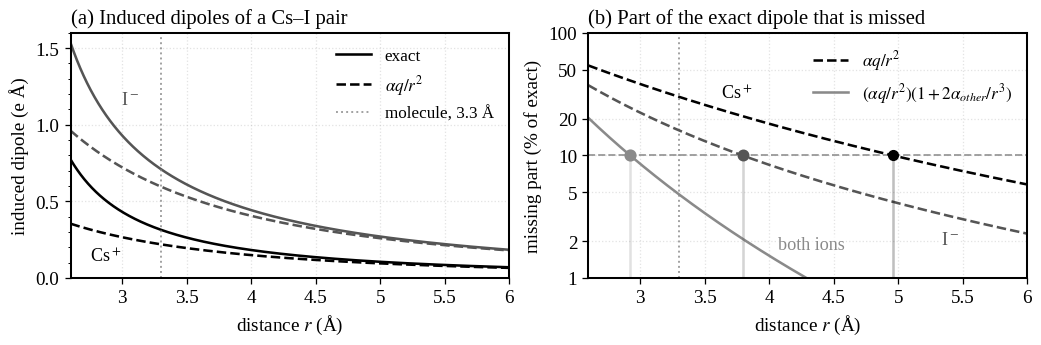

**Examiner:** A Cs⁺ and an I⁻ ion, modelled as unit charges with undamped, polarisable point dipoles. "Exact" means the full solution of this model, not of the real molecule. You may use $\alpha q/r^2$, with polarisability volume $\alpha$, partner charge $q$ and distance $r$, if it misses at most 10%. Which ion needs the larger distance?

**Student:** Iodide. It is the more polarisable, and in panel (a) its solid and dashed curves are further apart.

**Examiner:** Our tolerance is a percentage. Follow the 10% line in panel (b) to the right. Which ion's dot do you meet last?

**Student:** Caesium's. So the partner's polarisability matters: each ion also feels the dipole induced in the other. To leading order that adds a fraction $2\alpha_{\text{other}}/r^3$. At 5 Å, with 6.5 Å³ for iodide and 2.4 Å³ for caesium, this is $13/125 \approx 10\%$ for Cs⁺ but only $4.8/125 \approx 4\%$ for I⁻. The weakly polarisable ion has the strongly polarisable neighbour.

**Examiner:** Include that term. Why does one solid curve in (b) now serve both ions?

**Student:** What remains is feedback that has travelled to the partner and back, so it contains both polarisabilities. The missing fraction is $4\alpha_{\text{Cs}}\alpha_{\text{I}}/r^6$, the same whichever ion you start from.

**Examiner:** Test the sixth power on the figure.

**Student:** Going from 10% to 1% should stretch the distance by $10^{1/6} \approx 1.47$. I multiply the position of the solid curve's dot by that, and arrive where the curve leaves the frame at the bottom.

**Examiner:** Then state your ranges.

**Student:** For 10%, $\alpha q/r^2$ is enough for iodide beyond about 3.8 Å, but for both ions only beyond about 5 Å. With the factor $1+2\alpha_{\text{other}}/r^3$, both are covered from about 2.9 Å outwards.

**Examiner:** And at the molecule's dotted line?

**Student:** Only one of the three curves is below 10% there. I would use that formula.